A shooting method finds bound levels by trial. Here it is applied to three model semiconductor junctions with two orbitals. The signed half gap $m$ is constant in each layer, and its sign tells which orbital forms the upper band edge. For each trial energy $E$, measured from the left midgap, the program starts with the solution that decays to the left and carries it across every interface. Beyond the last one, the solution is a falling exponential plus a growing one. Panel (d) plots the coefficient of the growing part.

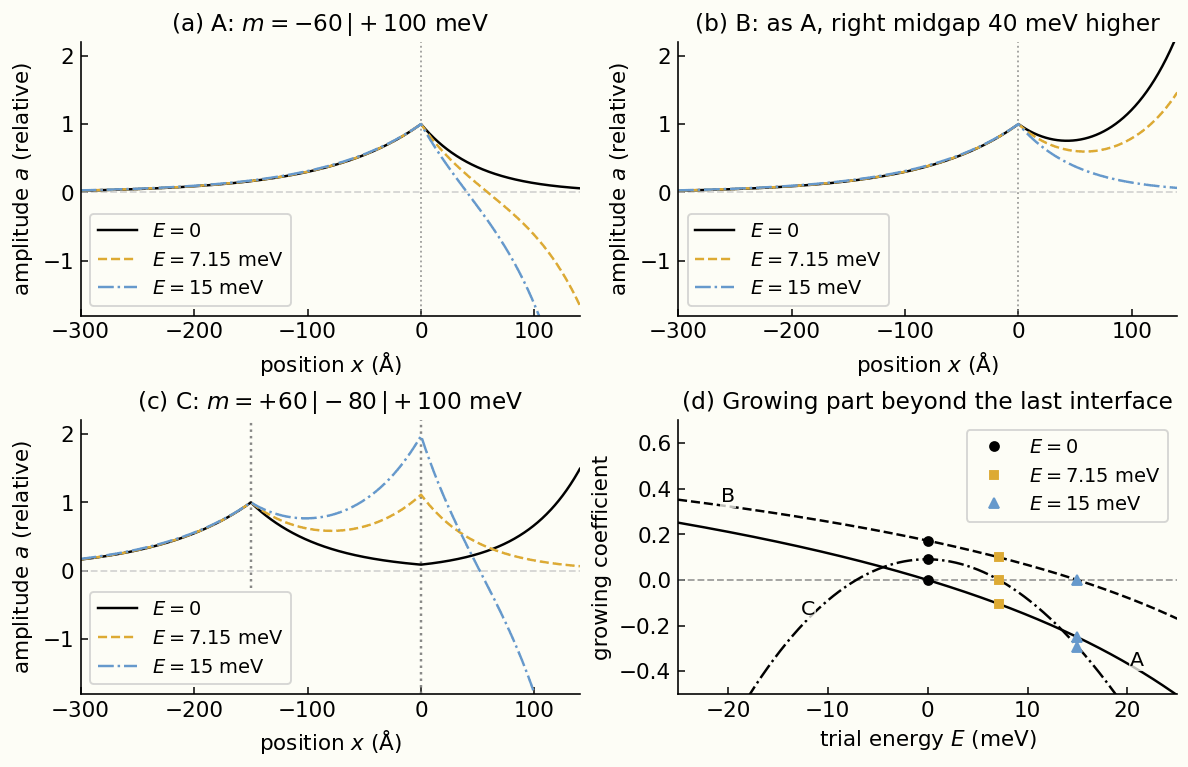

**Exercise**

1. Using the tails in (a)–(c), find which trial energy is a level of each junction.
2. A program reports a level whenever the growing coefficient changes sign between neighbouring trials. It tries only $-20$ and $+20$ meV. For which junctions does it report a level?
3. The trials now form an even grid that extends past both ends of panel (d), with an arbitrary starting point. How small must the step be to guarantee that both of C's levels in the panel are found?

**Solution**

1. A bound state must die away on the right. The tail that does so is black in (a), light blue in (b) and yellow in (c). The levels are therefore 0, 15 and 7.15 meV.

2. Curves A and B are positive at $-20$ meV and negative at $+20$ meV, so each gives a report. Curve C has left the frame through the bottom on both sides. Its two signs agree, and the program reports nothing, although C crosses zero twice. Two crossings restore the original sign.

3. At least one trial must land on the arch of C above zero. The arch runs from about $-7$ to $+7$ meV, so the step must be smaller than

$$7-(-7)=14\ \text{meV}.$$

A 20 meV step can succeed by luck: trials at $-20$, 0 and $+20$ meV give signs $-,+,-$. Shift the grid by 10 meV, and the neighbours at $-10$ and $+10$ meV are both negative, so both levels are lost. The scan step must be set by the spacing of the levels; the accuracy wanted for each level can be reached afterwards, by halving the interval that brackets it.